# Wavelength selection by step repulsion in growth-induced bunching

## Model and conventions

A vicinal surface is a train of straight, parallel monolayer steps at positions $x_n$. The surface descends toward $+x$, and growth moves the steps toward $+x$. Terrace $n$ has width $l_n=x_{n+1}-x_n$. It is the **lower** terrace of step $n$ and the **upper** terrace of step $n+1$. The mean width is $\ell$, and $w_n=l_n-\ell$. The train closes into a ring of $N$ steps, $l_{n+N}=l_n$, with $N$ even and large.

Currents are counted as crystal area per unit step length and unit time. A current into a step is thus a contribution to its velocity.

**P1. Supply.** The alloy has a fixed composition and grows from one effective group-III adatom species. The precursors release adatoms uniformly at $F$ monolayers per unit time. The group-V supply does not limit growth. Adatoms neither desorb nor nucleate islands.

**P2. Diffusion.** Adatoms are dilute and independent, with diffusion coefficient $D$ and coverage $\theta$ per site. A site has area $\Omega$.

**P3. Attachment.** The net current from a terrace into step $n$ is $\kappa(\theta-c_n)$, where $\theta$ is the coverage at the edge and $c_n$ the coverage in equilibrium with that step. The coefficient is $\kappa_L$ from the lower terrace and $\kappa_U$ from the upper one. Adatoms do not cross a step without attaching. Define

$$d_L=\frac{D}{\kappa_L},\qquad d_U=\frac{D}{\kappa_U},\qquad d=d_L+d_U .$$

**P4. Repulsion.** Neighbouring steps a distance $l$ apart have energy $U(l)=A/l^2$ per unit length, with $A>0$. An atom added to step $n$ adds area $\Omega$, narrows terrace $n$ and widens terrace $n-1$. Its chemical potential, measured from that of the even train, is therefore

$$\mu_n=\Omega\,[U'(l_{n-1})-U'(l_n)],\qquad c_n=\bar c\,e^{\mu_n/k_BT}, \tag{1}$$

where $\bar c$ is the equilibrium coverage of the even train.

**P5. Quasi-static steps.** The steps are held fixed while the adatom currents are calculated.

**P6. Small deviations.** The motion is taken to first order in $w_n/\ell$ and $\mu_n/k_BT$. With $U''(\ell)=6\,U(\ell)/\ell^2$, Eq. (1) becomes

$$c_n=\bar c\left[1-\frac{\Omega\,U''(\ell)}{k_BT}\,(w_n-w_{n-1})\right]. \tag{2}$$

**Feeding bias.** A terrace of width $l$ receives the deposit $Fl$. A part $G_U(l)$ goes to the step for which it is the upper terrace, and the rest, $G_L(l)$, to the step for which it is the lower terrace. The bias $b$ is the upper-minus-lower response to a change of width, $bF=G_U'(\ell)-G_L'(\ell)$. Since $G_U+G_L=Fl$,

$$G_U'(\ell)=\tfrac12F(1+b),\qquad G_L'(\ell)=\tfrac12F(1-b). \tag{3}$$

## Result

Let $k$ be the phase advance per step of a perturbation, $0\le k\le\pi$. Its period is $2\pi/k$ steps, and $k=\pi$ is step pairing: wide and narrow terraces alternate. Repulsion damps the perturbation at the rate $4\Gamma(1-\cos k)^2$, with a constant $\Gamma>0$ found below. For $b>0$ and $N\to\infty$, the fastest mode $k_*$ and its growth rate $\sigma_*$ are

$$1-\cos k_*=\frac{bF}{8\Gamma},\qquad \sigma_*=\frac{b^2F^2}{16\Gamma}\qquad\text{if } bF<16\Gamma, \tag{4}$$

$$k_*=\pi,\qquad \sigma_*=2bF-16\Gamma\qquad\text{if } bF\ge16\Gamma. \tag{5}$$

## Route A: diffusion field and normal modes

### A1. One terrace

Measure $x$ from step $n$, so that terrace $n$ is $0<x<l$ with $l=l_n$. By P1, P2 and P5 the coverage obeys $D\theta''+F=0$. By P3 the currents into step $n$ and step $n+1$ are

$$J_L=D\theta'(0)=\kappa_L[\theta(0)-c_n],\qquad J_U=-D\theta'(l)=\kappa_U[\theta(l)-c_{n+1}].$$

Integrate twice and use the condition at $x=0$:

$$\theta(x)=c_n+\frac{J_L}{D}(x+d_L)-\frac{Fx^2}{2D}.$$

This gives $J_U=Fl-J_L$. The condition at $x=l$ then reads

$$D(c_n-c_{n+1})+J_L(l+d_L)-\tfrac12Fl^2=d_U(Fl-J_L).$$

Solve for $J_L$ and separate the deposit from the exchange between steps:

$$J_L=G_L(l)+X_n,\qquad J_U=G_U(l)-X_n,$$

$$G_L=Fl\,\frac{l/2+d_U}{l+d},\qquad G_U=Fl\,\frac{l/2+d_L}{l+d},\qquad X_n=\frac{D(c_{n+1}-c_n)}{l+d}.$$

Differentiating $G_U-G_L=Fl(d_L-d_U)/(l+d)$ at $l=\ell$ gives the bias,

$$b=\frac{d_L^2-d_U^2}{(\ell+d)^2}. \tag{6}$$

Thus $b>0$ means $\kappa_U>\kappa_L$: attachment from the upper terrace is the faster. Because $|d_L-d_U|\le d$, we have $|b|<1$. For $\ell/d\to0$ the bias tends to $(\kappa_U-\kappa_L)/(\kappa_U+\kappa_L)$.

### A2. Step motion

Step $n$ collects $J_L$ from terrace $n$ and $J_U$ from terrace $n-1$:

$$\dot x_n=G_L(l_n)+G_U(l_{n-1})+X_n-X_{n-1}.$$

In the even train all $X_n$ vanish and each step moves at $F\ell$. Put $x_n=n\ell+F\ell t+u_n$, so that $w_n=u_{n+1}-u_n$. The difference $c_{n+1}-c_n$ is of first order, so the denominator of $X_n$ may be taken at $l=\ell$. Equation (2) gives

$$X_n=-\Gamma\,(u_{n+2}-3u_{n+1}+3u_n-u_{n-1}),$$

$$\Gamma=\frac{D\bar c\,\Omega\,U''(\ell)}{k_BT\,(\ell+d)}. \tag{7}$$

Expand the deposit terms with Eq. (3):

$$\begin{aligned}\dot u_n={}&\tfrac12F(1-b)(u_{n+1}-u_n)+\tfrac12F(1+b)(u_n-u_{n-1})\\&-\Gamma\,(u_{n+2}-4u_{n+1}+6u_n-4u_{n-1}+u_{n-2}).\end{aligned} \tag{8}$$

### A3. Dispersion relation

The coefficients of Eq. (8) do not depend on $n$, so try $u_n=e^{ikn+\lambda t}$. On the ring $k=2\pi j/N$ with integer $j$, and these $N$ waves span all displacements. The waves $k$ and $-k$ are complex conjugates and combine into one real pattern.

The deposit terms contribute

$$\tfrac12F(1-b)(e^{ik}-1)+\tfrac12F(1+b)(1-e^{-ik})=iF\sin k+bF(1-\cos k).$$

A second difference multiplies the wave by $e^{ik}-2+e^{-ik}=-2(1-\cos k)$. The last bracket of Eq. (8) is the second difference applied twice, so it contributes $-4\Gamma(1-\cos k)^2$. Hence $\lambda=\sigma+iF\sin k$, with

$$\sigma(k)=bF(1-\cos k)-4\Gamma(1-\cos k)^2. \tag{9}$$

The imaginary part shifts the phase of the pattern. The real part $\sigma$ is the growth rate of its amplitude.

### A4. Maximum

Put $s=1-\cos k$. As $k$ runs from $0$ to $\pi$, $s$ rises monotonically from $0$ to $2$. Then

$$\sigma=bFs-4\Gamma s^2,\qquad \frac{d\sigma}{ds}=bF-8\Gamma s .$$

This is a concave parabola with its vertex at $s=bF/(8\Gamma)$.

- If $0<bF<16\Gamma$, the vertex lies inside $0<s<2$. It is the maximum, with height $b^2F^2/(16\Gamma)$. This is Eq. (4).
- If $bF\ge16\Gamma$, the slope is positive throughout $0\le s<2$. The maximum is at $s=2$, that is $k=\pi$, with height $2bF-16\Gamma$. This is Eq. (5).

The parabola is symmetric about its vertex. On a finite ring the fastest mode is therefore the allowed $k$ whose $1-\cos k$ lies nearest to $bF/(8\Gamma)$.

## Route B: capture probabilities and a variance bound

This route follows single adatoms to find the currents. It then bounds the growth of the terrace-width variance for an arbitrary pattern and finds the pattern that reaches the bound.

### B1. Fate of one adatom

Represent terrace $n$ by sites $j=0,\dots,q$ at $x=ja$, with $qa=l$. An adatom hops to each neighbouring site at the rate $D/a^2$. From site $0$ it is captured by step $n$ at the rate $\kappa_L/a$. From site $q$ it is captured by step $n+1$ at the rate $\kappa_U/a$.

Let $p_j$ be the probability that an adatom starting on site $j$ ends in step $n+1$. Condition on its first move. At an interior site the two hops are equally likely, so

$$p_j=\tfrac12(p_{j-1}+p_{j+1}),$$

and $p_j$ is linear in $j$. At the end sites capture competes with one hop, with odds $a/d_L$ and $a/d_U$:

$$\left(1+\frac{a}{d_L}\right)p_0=p_1,\qquad \left(1+\frac{a}{d_U}\right)p_q=p_{q-1}+\frac{a}{d_U}.$$

The slope of $p$ with respect to $x$ thus equals both $p_0/d_L$ and $(1-p_q)/d_U$. It also equals $(p_q-p_0)/l$. The three numerators add to $1$ and the three denominators to $l+d$, so the slope is $1/(l+d)$ and

$$p_j=\frac{ja+d_L}{l+d}. \tag{10}$$

### B2. Bookkeeping

**Deposited atoms** start evenly over the sites, at mean position $l/2$. Their mean capture probability is $\bar p=(l/2+d_L)/(l+d)$. The excess delivered to step $n+1$ is

$$G_U-G_L=Fl\,(2\bar p-1)=F(d_L-d_U)\left(1-\frac{d}{l+d}\right).$$

Its derivative at $l=\ell$ is $F(d_L-d_U)\,d/(\ell+d)^2$, which reproduces the bias of Eq. (6).

**Emitted atoms** start on an end site. By P3, step $n$ emits the current $\kappa_Lc_n$ onto site $0$, and the fraction $p_0=d_L/(l+d)$ reaches step $n+1$. Step $n+1$ emits $\kappa_Uc_{n+1}$ onto site $q$, and the fraction $1-p_q=d_U/(l+d)$ reaches step $n$. The remaining atoms return to the step they left. Since $\kappa_Ld_L=\kappa_Ud_U=D$, the net transfer from step $n$ to step $n+1$ is

$$Y_n=\frac{D(c_n-c_{n+1})}{l_n+d}.$$

Define the operator $L$ by

$$(Lw)_n=2w_n-w_{n+1}-w_{n-1}.$$

Equation (2) then gives $Y_n=-\Gamma(Lw)_n$ to first order, with the same $\Gamma$ as in Eq. (7). A terrace wider than the mean of its neighbours has $Y_n<0$: atoms pass from its front step to its rear step, which narrows it.

By Eq. (3) the velocity of step $n$ is

$$v_n=F\ell+\tfrac12F(1-b)\,w_n+\tfrac12F(1+b)\,w_{n-1}+Y_{n-1}-Y_n .$$

A terrace widens at the rate $\dot w_n=v_{n+1}-v_n$, so

$$\dot w_n=\tfrac12F(w_{n+1}-w_{n-1})+\tfrac12bF\,(Lw)_n-\Gamma\,(L^2w)_n. \tag{11}$$

### B3. Growth of the variance

Write $\langle y,w\rangle=\sum_n y_nw_n$ and $\|w\|^2=\langle w,w\rangle$. The variance of the terrace widths is $\|w\|^2/N$. For any nonzero pattern define the instantaneous growth rate

$$R[w]=\frac{d}{dt}\ln\|w\|=\frac{\langle w,\dot w\rangle}{\|w\|^2}.$$

Multiply Eq. (11) by $w_n$ and sum round the ring. The first term drops out, because relabelling gives $\sum_n w_nw_{n+1}=\sum_n w_nw_{n-1}$. The same relabelling gives $\langle y,Lw\rangle=\langle Ly,w\rangle$, and so $\langle w,L^2w\rangle=\|Lw\|^2$. Therefore

$$R[w]\,\|w\|^2=\tfrac12bF\,\langle w,Lw\rangle-\Gamma\,\|Lw\|^2. \tag{12}$$

Here $\langle w,Lw\rangle=\sum_n(w_{n+1}-w_n)^2$. A positive bias thus produces variance from differences between neighbouring widths, and repulsion removes variance through second differences.

### B4. The case $bF<16\Gamma$

Put $m=bF/(4\Gamma)$, so that $0<m<4$. Complete the square in Eq. (12):

$$R[w]=\frac{b^2F^2}{16\Gamma}-\Gamma\,\frac{\|Lw-mw\|^2}{\|w\|^2}. \tag{13}$$

No pattern grows faster than $b^2F^2/(16\Gamma)$. Equality requires $Lw=mw$, which is the recurrence

$$w_{n+1}+w_{n-1}=(2-m)\,w_n .$$

Since $|2-m|<2$, there is one angle $k_*$ in $(0,\pi)$ with $2\cos k_*=2-m$. By the addition theorem, $w_n=C\cos(k_*n+\varphi)$ satisfies the recurrence. The constants $C$ and $\varphi$ can match any $w_0$ and $w_1$, so this is the general solution. The optimal pattern is a sinusoid with

$$1-\cos k_*=\frac m2=\frac{bF}{8\Gamma}.$$

If $Nk_*/2\pi$ is an integer, the sinusoid fits the ring and reaches the bound. It also keeps that rate. The right side of Eq. (11) is built from index shifts and commutes with $L$. Hence $Lw-mw$ obeys Eq. (11) itself, and it stays zero if it starts at zero.

If the sinusoid does not fit, take $u_n=\cos k_*n$ for $0\le n<N$, continue it periodically, and set $w_n=u_{n+1}-u_n$. Then $Lw-mw$ vanishes except at three sites at the seam, where it is bounded independently of $N$. Meanwhile $\|w\|^2$ grows in proportion to $N$. The deficit in Eq. (13) is at most of order $1/N$, and the bound is reached as $N\to\infty$. This proves Eq. (4).

### B5. The case $bF\ge16\Gamma$

Introduce $P=4-L$, for which

$$(Pw)_n=2w_n+w_{n+1}+w_{n-1},\qquad \langle w,Pw\rangle=\sum_n(w_n+w_{n+1})^2 .$$

Substitute $L=4-P$ into Eq. (12):

$$R[w]=2bF-16\Gamma-\frac{\tfrac12(bF-16\Gamma)\sum_n(w_n+w_{n+1})^2+\Gamma\,\|Pw\|^2}{\|w\|^2}. \tag{14}$$

Both terms of the numerator are non-negative, so $R\le2bF-16\Gamma$. Equality requires $Pw=0$, hence $\langle w,Pw\rangle=0$, hence $w_{n+1}=-w_n$. Conversely, this alternating pattern makes both terms vanish.

The alternating pattern fits a ring with even $N$. Inserted into Eq. (11), it gives $\dot w_n=(2bF-16\Gamma)w_n$, so it keeps its shape and its rate. This is step pairing, and Eq. (5) is proved.

## What each route assumes

**Both routes** use P1–P6 and $b>0$. They describe straight steps near the even train, so Eqs. (4) and (5) apply while the deviations stay within P6. The repulsion enters through the single number $U''(\ell)$. Any nearest-neighbour law with $U''(\ell)>0$ gives the same result, with its own $U''(\ell)$ in Eq. (7).

**Route A** assumes in addition:

- The coverage is a continuous field that obeys the stationary diffusion equation, with P3 as its boundary conditions.
- The linear equations are invariant under a shift of the step index, so that Fourier waves evolve independently and form a complete set.
- "Fastest" means the largest real part of an eigenvalue $\lambda$.

It yields the growth rate and the phase drift of every mode.

**Route B** assumes in addition:

- Each adatom makes a memoryless nearest-neighbour walk between fixed steps. The capture probabilities, derived for $l=qa$, are used as smooth functions of $l$.
- The coefficients are uniform and the train is closed, so that sums can be relabelled without boundary terms.
- "Fastest" means the largest instantaneous growth rate of the root-mean-square width deviation.

It assumes no trial shape: the sinusoid follows from the condition for equality. Integrating $R\le\sigma_*$ yields $\|w(t)\|\le\|w(0)\|\,e^{\sigma_*t}$ for every initial pattern.

**The two meanings of "fastest" coincide.** The first term of Eq. (11) is an antisymmetric operator, and the other two form a symmetric one. Both are built from shifts, so they commute and share a complete set of eigenvectors. The antisymmetric part has imaginary eigenvalues. The eigenvalues of the symmetric part, whose largest is the maximum of $R$, are therefore the real parts $\sigma(k)$ of Route A.

## A model AlGaAs layer on vicinal GaAs with strong bias

### One control parameter

With $U=A/l^2$, Eqs. (6) and (7) combine into

$$r=\frac{bF}{16\Gamma}=\frac{F\,k_BT\,(d_L^2-d_U^2)}{96\,D\bar c\,\Omega A}\;\frac{\ell^4}{\ell+d}. \tag{15}$$

For $r<1$, Eq. (4) reads $\sin^2(k_*/2)=r$. The selected period, counted in steps, and its rate are

$$\Lambda=\frac{2\pi}{k_*}=\frac{\pi}{\arcsin\sqrt r},\qquad \sigma_*=bFr .$$

For $r\ge1$ they are $\Lambda=2$ and $\sigma_*=bF(2-1/r)$. The two branches join continuously at $r=1$. Four consequences follow.

- Equation (9) is $\sigma=bFs\,(1-s/4r)$, so the modes with $0<1-\cos k<4r$ grow. For any $b>0$ this band contains the longest waves.
- Pairing is unstable for $r>1/2$ and fastest for $r\ge1$. Since $b<1$, it cannot be fastest unless $F>16\Gamma$.
- For $r\to0$ the period approaches $4\pi\sqrt{\Gamma/(bF)}$.
- The factor $\ell^4/(\ell+d)$ rises monotonically from zero without bound. One critical width $\ell_c$ therefore separates longer bunches ($\ell<\ell_c$) from pairing.

### Numbers

Take $T=$ 900 K and $F=$ 1 monolayer per second. The following are assumed parameters of the model, and the results belong to the model:

- step height $h=$ 0.28 nm and site area $\Omega=$ 0.16 nm²;
- $D=$ 10⁻⁶ cm²/s and $\bar c=$ 0.01;
- repulsion strength $A=$ 0.1 eV nm;
- $d_L=$ 200 nm and $d_U=$ 10 nm, a strong bias with $\kappa_U/\kappa_L=$ 20.

The thickness grown while the fastest mode gains a factor $e$ is $H=hF/\sigma_*$.

| $\ell$ (nm) | $b$ | $\Gamma$ (1/s) | $r$ | $\Lambda$ (steps) | $\sigma_*$ (1/s) | $H$ (nm) |
|---|---|---|---|---|---|---|
| 5 | 0.863 | 9.21 | 0.00586 | 41.0 | 0.00506 | 55.4 |
| 8 | 0.840 | 1.39 | 0.0379 | 16.0 | 0.0318 | 8.81 |
| 12 | 0.810 | 0.269 | 0.188 | 7.00 | 0.152 | 1.84 |
| 16 | 0.781 | 0.0836 | 0.584 | 3.61 | 0.456 | 0.614 |
| 20 | 0.754 | 0.0336 | 1.40 | 2 | 0.970 | 0.289 |
| 30 | 0.693 | 0.00637 | 6.80 | 2 | 1.28 | 0.218 |

Across the table $b$ falls by a factor of 1.25 and $\Gamma$ by a factor of 1450. The change to pairing thus comes from the weakening of the repulsion.

At $\ell=$ 16 nm, $r$ lies between $1/2$ and $1$. Pairing grows there at 0.225 s⁻¹, more slowly than the selected mode at 0.456 s⁻¹.

Setting $r=1$ in Eq. (15) gives $\ell_c=$ 18.3 nm, a miscut angle $\arctan(h/\ell_c)$ of 0.874°. At smaller miscut pairing is the fastest mode. At a fixed width of 12 nm, pairing becomes the fastest mode when the growth rate is raised to $F=16\Gamma/b=$ 5.31 monolayers per second.

The mean width $\ell$ sets the selected period $\Lambda$, plotted here for $F=$ 1 monolayer per second, $T=$ 900 K and the assumed parameters above. The period falls from 16.0 steps at $\ell=$ 8 nm to 2 steps at $\ell_c$ and stays at 2 on wider terraces. The small-$r$ form $4\pi\sqrt{\Gamma/(bF)}$ follows it closely on narrow terraces, but gives $\pi$ steps at $\ell_c$ and misses the pairing plateau.

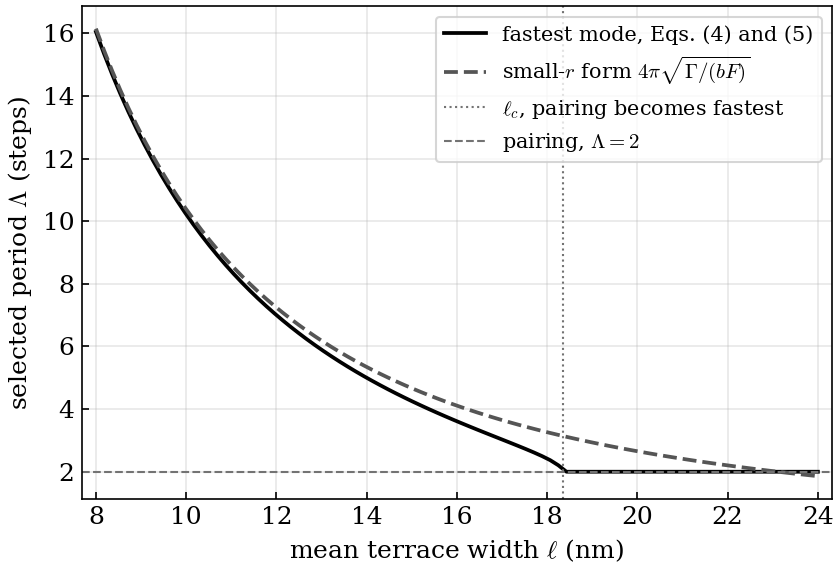

